# Principal parametric resonance of a trapped Ca⁺ ion

## Problem

A Ca⁺ ion of charge $e$ and mass $m$, taken as 40 amu, moves classically along the axis of a model trap. The electric potential on the axis is $V(t)\,x^2/(2d^2)$, with $V(t)=V_0(1+h\cos\Omega t)$, and a friction force $-2mg\dot x$ acts on the ion. The equation of motion is

$$\ddot x+2g\dot x+\omega_0^2\,(1+h\cos\Omega t)\,x=0,\qquad \omega_0^2=\frac{eV_0}{md^2}. \tag{1}$$

The assumed parameters of the model are $V_0$ = 100 V, $d$ = 2.5 mm and $g$ = 10 ms⁻¹. All numerical results below belong to this model.

**(a)** For a pump frequency $\Omega$ near $2\omega_0$, find the growth rate of the amplitude, the range of $\Omega$ in which the motion is unstable, and the smallest modulation depth that gives instability.

**(b)** Take $h$ = 0.02. Decide whether the motion is stable when $\Omega/2\pi$ lies 7 kHz above $2\omega_0/2\pi$, and find the factor by which the amplitude changes in $\tau$ = 0.5 ms.

**Conventions and premises.** The frequencies $\omega_0$ and $\Omega$ are angular, $h$ and $g$ are positive, and a star denotes the complex conjugate. An amplitude proportional to $e^{st}$ has the growth rate $\operatorname{Re}s$; the motion is unstable if some solution has a positive growth rate. We define

$$\delta=\Omega-2\omega_0,\qquad \kappa=\frac{h\omega_0}{4},\qquad Q=\frac{\omega_0}{2g},$$

and call $\delta$ the pump detuning. The quantities $h$, $g/\omega_0$ and $|\delta|/\omega_0$ are taken to be of one small order $\varepsilon$. The expansion is carried to first order in $\varepsilon$, for times up to order $1/(\varepsilon\omega_0)$.

The model has $\omega_0/2\pi$ = 989 kHz, $Q$ = 311 and $\kappa$ = 31.1 ms⁻¹.

## 1. A wrong attempt

**This attempt is wrong. One of its four steps is faulty, and its results (6) and (7) must not be used.**

**Step 1: two time scales.** Write $h=\varepsilon\hat h$, $g=\varepsilon\hat g$ and $\delta=\varepsilon\hat\delta$. Introduce $T_0=t$ and $T_1=\varepsilon t$, with derivatives $\partial_0$ and $\partial_1$, and expand $x=x_0+\varepsilon x_1+\dots$ At order zero, (1) is a free oscillator:

$$x_0=A(T_1)\,e^{i\omega_0T_0}+A^*(T_1)\,e^{-i\omega_0T_0}.$$

At first order,

$$(\partial_0^2+\omega_0^2)\,x_1=-2\partial_0\partial_1x_0-2\hat g\,\partial_0x_0-\hat h\omega_0^2\cos(2\omega_0T_0+\hat\delta T_1)\,x_0. \tag{2}$$

**Step 2: removal of secular terms.** A term proportional to $e^{i\omega_0T_0}$ on the right of (2) would make $x_1$ grow in proportion to $T_0$. The cosine supplies such a term through its product with $A^*e^{-i\omega_0T_0}$. Setting the total coefficient to zero gives

$$-2i\omega_0\,\partial_1A-2i\omega_0\hat gA-\tfrac12\hat h\omega_0^2A^*e^{i\hat\delta T_1}=0.$$

In the original variables this is

$$\dot A=-gA+i\kappa A^*e^{i\delta t}. \tag{3}$$

**Step 3: rotating frame.** The attempt argues: "The pump is detuned by $\delta$, so the response is detuned by $\delta$. Putting $A=Be^{i\delta t}$ absorbs the exponential." It writes

$$\dot B=-(g+i\delta)B+i\kappa B^*. \qquad\text{(wrong)} \tag{4}$$

**Step 4: eigenvalues.** For an equation $\dot B=-(g+i\nu)B+i\kappa B^*$ with any real constant $\nu$, the substitution $B=u+iv$ gives

$$\begin{pmatrix}\dot u\\ \dot v\end{pmatrix}=\begin{pmatrix}-g&\kappa+\nu\\ \kappa-\nu&-g\end{pmatrix}\begin{pmatrix}u\\ v\end{pmatrix},\qquad s_\pm=-g\pm\sqrt{\kappa^2-\nu^2}. \tag{5}$$

With $\nu=\delta$, as in (4), the upper root is

$$s_{\mathrm w}=-g+\sqrt{\left(\frac{h\omega_0}{4}\right)^2-\delta^2}, \qquad\text{(wrong)} \tag{6}$$

and the motion is declared unstable for

$$\delta^2<\left(\frac{h\omega_0}{4}\right)^2-g^2. \qquad\text{(wrong)} \tag{7}$$

**The wrong answer to (b).** According to (7), the unstable range is $|\delta|/2\pi$ < 4.68 kHz. At 7 kHz the detuning exceeds $\kappa$, so the square root in (6) is imaginary and $B$ is $e^{-gt}$ times a periodic function. The attempt concludes that the motion is stable and that its envelope is multiplied by $e^{-g\tau}$ = 0.00674 in the time $\tau$.

## 2. The symptom

At $\delta=0$ the substitution of Step 3 is the identity. A check of the peak growth rate or of the lowest threshold therefore cannot test that step. The test has to be made at $\delta\ne0$, and two properties of (1) provide it.

First, for any two solutions $x$ and $y$ the Wronskian $\mathcal W=x\dot y-\dot xy$ obeys $\dot{\mathcal W}=x\ddot y-\ddot xy=-2g\mathcal W$, since the terms containing the restoring force cancel. This is Abel's identity:

$$\mathcal W(t)=\mathcal W(0)\,e^{-2gt}. \tag{8}$$

Second, the coefficients of (1) have the period $T=2\pi/\Omega$. If $x(t)$ is a solution, so is $x(t+nT)$ for every integer $n$.

Now take $0<|\delta|<\kappa$. The eigenvalue (6) is then real and has a real eigenvector $(u,v)$, so $B$ has a constant phase $\theta$. Up to a constant factor, the attempt's solution is

$$x(t)=e^{st}\cos(\omega t+\theta),\qquad s=s_{\mathrm w},\quad \omega=\omega_0+\delta.$$

The Wronskian of a function of this form with its shifted copy $y(t)=x(t+nT)$ is

$$\mathcal W=-\omega\,e^{snT}\sin(n\omega T)\;e^{2st}. \tag{9}$$

Because $\omega_0+\delta=\Omega/2+\delta/2$, the attempt has $\omega T=\pi+\pi\delta/\Omega$, and so

$$\sin(n\omega T)=(-1)^n\sin\frac{n\pi\delta}{\Omega}.$$

Choose for $n$ the integer nearest to $\Omega/(2|\delta|)$. The shift $nT$ is then of order $1/(\varepsilon\omega_0)$, within the range of the expansion, and the sine is of order one. The Wronskian (9) is thus nonzero at leading order and varies as $e^{2s_{\mathrm w}t}$, whereas (8) requires $e^{-2gt}$. The two rates differ by $2\sqrt{\kappa^2-\delta^2}$, which is of first order in $\varepsilon$, the order that the calculation retains.

In the model at $\delta/2\pi$ = 4 kHz, the attempt makes the Wronskian grow at the rate 16.5 ms⁻¹. By (8) it must decay at the rate 20 ms⁻¹.

The contradiction also indicates the remedy. For $s\ne-g$, (8) and (9) agree if the sine vanishes for every $n$, that is, if $\omega T$ is a multiple of $\pi$. The multiple that puts $\omega$ near $\omega_0$ is $\omega T=\pi$. **The growing solution must oscillate at half the pump frequency, $\omega=\Omega/2$.** The attempt's solution misses this frequency by $\delta/2$.

## 3. The faulty line

The faulty line is (4), in Step 3. To locate the fault, leave the rotation rate open and put $A=Be^{i\nu t}$. Since $x_0=Be^{i(\omega_0+\nu)t}+\text{c.c.}$, the constant $\nu$ is the detuning of the response when $B$ has a fixed phase. The conjugate amplitude rotates in the opposite sense, $A^*=B^*e^{-i\nu t}$. Inserting both into (3) and dividing by $e^{i\nu t}$ gives

$$\dot B=-(g+i\nu)B+i\kappa B^*e^{i(\delta-2\nu)t}. \tag{10}$$

The rate $\nu$ enters the exponent twice: once from $A^*$ and once from the division. For $\nu=\delta$ the factor $e^{-i\delta t}$ remains in the last term. Equation (4) omits it, although its phase changes by an amount of order one during the time $1/(\varepsilon\omega_0)$. With that factor present the coefficients are not constant, and the eigenvalues (5) do not apply.

The slip is to identify the detuning of the pump with that of the response. The pump is measured from $2\omega_0$ and the response from $\omega_0$, so that

$$\nu=\frac{\Omega}{2}-\omega_0=\frac{\delta}{2}.$$

## 4. The mended derivation

Steps 1 and 2 stand. The exponential in (10) becomes constant for $\nu=\delta/2$, which gives

$$\dot B=-\left(g+\frac{i\delta}{2}\right)B+i\kappa B^*,\qquad x_0=Be^{i\Omega t/2}+\text{c.c.} \tag{11}$$

Equation (5) now applies with $\nu=\delta/2$, and $s_\pm=-g\pm\sqrt{\kappa^2-\delta^2/4}$. The upper root is

$$\boxed{s_+=-g+\frac12\sqrt{\left(\frac{h\omega_0}{2}\right)^2-(\Omega-2\omega_0)^2}} \tag{12}$$

For $|\delta|>2\kappa$ the square root is imaginary, and both solutions decay at the rate $g$. Growth requires a real square root larger than $2g$, so the motion is unstable for

$$\boxed{(\Omega-2\omega_0)^2<\left(\frac{h\omega_0}{2}\right)^2-4g^2} \tag{13}$$

This region of the $(\Omega,h)$ plane is the principal resonance tongue. For $\kappa>g$ its half-width in pump frequency is $\delta_c=2\sqrt{\kappa^2-g^2}$. Solving its boundary for $h$ gives the threshold at a given detuning:

$$h_{\mathrm{th}}(\delta)=\frac{2}{\omega_0}\sqrt{\delta^2+4g^2},\qquad \boxed{h_{\mathrm{th}}(0)=\frac{4g}{\omega_0}=\frac{2}{Q}} \tag{14}$$

The threshold is lowest at $\delta=0$. Equations (12) to (14) answer part (a).

**The symptom is gone.** For $|\delta|<2\kappa$, each of the two solutions has the form $e^{s_\pm t}\cos(\Omega t/2+\theta_\pm)$. A shift by $T$ multiplies it by $-e^{s_\pm T}$, so its Wronskian with its own shifted copy vanishes. The Wronskian of the two different solutions varies as $e^{(s_++s_-)t}=e^{-2gt}$, in agreement with (8).

**Check by amplitude and phase.** With $B=re^{i\theta}$, the real and imaginary parts of (11) are

$$\frac{\dot r}{r}=-g+\kappa\sin2\theta,\qquad \dot\theta=-\frac{\delta}{2}+\kappa\cos2\theta.$$

The phase can be stationary if $\cos2\theta=\delta/(2\kappa)$, which requires $|\delta|\le2\kappa$. The stationary phase with $\sin2\theta>0$ is attracting, because $\partial\dot\theta/\partial\theta=-2\kappa\sin2\theta$ is negative there. Inserting $\sin2\theta=\sqrt{1-\delta^2/(4\kappa^2)}$ into the equation for $r$ reproduces (12).

**Check without multiple scales.** Insert into (1) the Floquet series

$$x=e^{st}\sum_{n\ \mathrm{odd}}c_n\,e^{in\Omega t/2},\qquad c_{-n}=c_n^*,$$

with real $s$. Comparing harmonics gives

$$D_nc_n+b\,(c_{n-2}+c_{n+2})=0,\qquad D_n=\left(s+g+\frac{in\Omega}{2}\right)^2+\omega_0^2-g^2,\qquad b=\frac{h\omega_0^2}{2}.$$

Truncate the series at $|n|=3$. Then $c_3=-bc_1/D_3$, and the equation for $n=1$ becomes $(D_1-b^2/D_3)\,c_1+b\,c_1^*=0$. Since $|c_1^*|=|c_1|$, a nonzero solution requires

$$|D_1D_3-b^2|^2=b^2\,|D_3|^2. \tag{15}$$

Solving (15) numerically for $s$ gives a growth rate. Solving it for $\Omega$ at $s=0$ gives the edges of the tongue.

## 5. Size of the error

Comparison of (6) with (12) shows that

$$s_{\mathrm w}(\delta)=s_+(2\delta).$$

The attempt compresses the growth curve by a factor of 2 along the axis of pump detuning. It has the correct peak rate $\kappa-g$ and the correct lowest threshold, $2/Q$ = 0.00644, which corresponds to a modulation amplitude of 0.644 V. Its tongue is half as wide as that of (13).

**Growth rates.** For the model ion at $h$ = 0.02, the growth rates in ms⁻¹ are:

| $\delta/2\pi$ (kHz) | Wrong, from (6) | Mended, from (12) | Floquet, from (15) |
|---|---|---|---|
| 0 | 21.1 | 21.1 | 21.1 |
| 4 | 8.3 | 18.4 | 18.4 |
| 7 | -10.0 | 11.9 | 11.9 |
| 9 | -10.0 | 2.9 | 2.8 |

In every row, (12) and (15) differ by less than $\kappa/100$. In the last two rows the attempt has the wrong sign.

**Width of the tongue.** Equation (13) gives the half-width $\delta_c/2\pi$ = 9.36 kHz, against the attempt's 4.68 kHz. Equation (15) places the edges at −9.38 kHz and 9.35 kHz, which makes the tongue 2.00 times as wide as the attempt's. The attempt calls the two bands $\delta_c/2<|\delta|<\delta_c$ stable, and these make up half of the unstable range.

The wrong and mended curves share their peak, but the wrong one is half as wide, and the Floquet values follow the mended one. The figure shows the growth rates from (6) and (12) against the pump detuning for $h$ = 0.02 and $g$ = 10 ms⁻¹; the motion is unstable where the rate is positive. At the 7 kHz of part (b), the attempt has already fallen to $-g$, while the mended rate is still above zero.

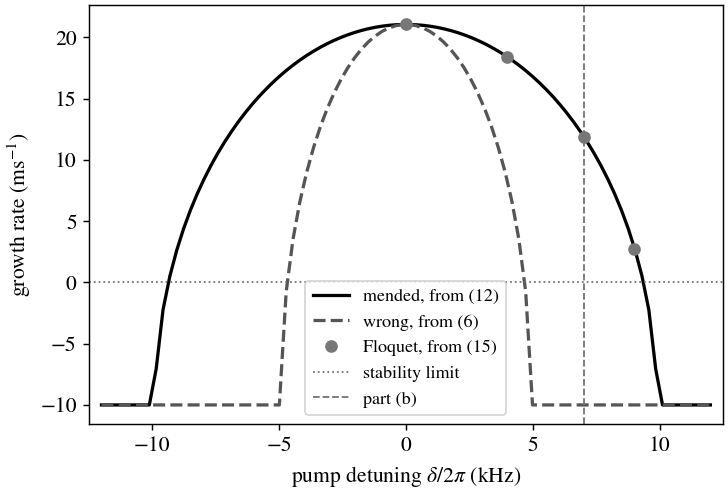

**Threshold away from resonance.** The boundary of (7) gives $h_{\mathrm w}=(4/\omega_0)\sqrt{\delta^2+g^2}$. Dividing by (14),

$$\frac{h_{\mathrm w}}{h_{\mathrm{th}}}=2\sqrt{\frac{\delta^2+g^2}{\delta^2+4g^2}},$$

which rises from 1 at $\delta=0$ towards 2 for $|\delta|\gg g$. At $\delta/2\pi$ = 7 kHz the threshold is $h_{\mathrm{th}}$ = 0.0156, while the attempt gives $h_{\mathrm w}$ = 0.0290. The applied depth, 0.02, lies between the two, so the slip reverses the verdict on stability.

**Answer to (b).** The motion is **unstable**. The growing solution oscillates at $\Omega/2$, which lies 3.5 kHz above the unmodulated trap frequency, and its growth rate is $s_+$ = 11.9 ms⁻¹. In 0.5 ms its amplitude is multiplied by $e^{s_+\tau}$ = 390, where the attempt predicts an envelope factor of 0.0067. The wrong answer is too small by a factor of 5.8 × 10⁴.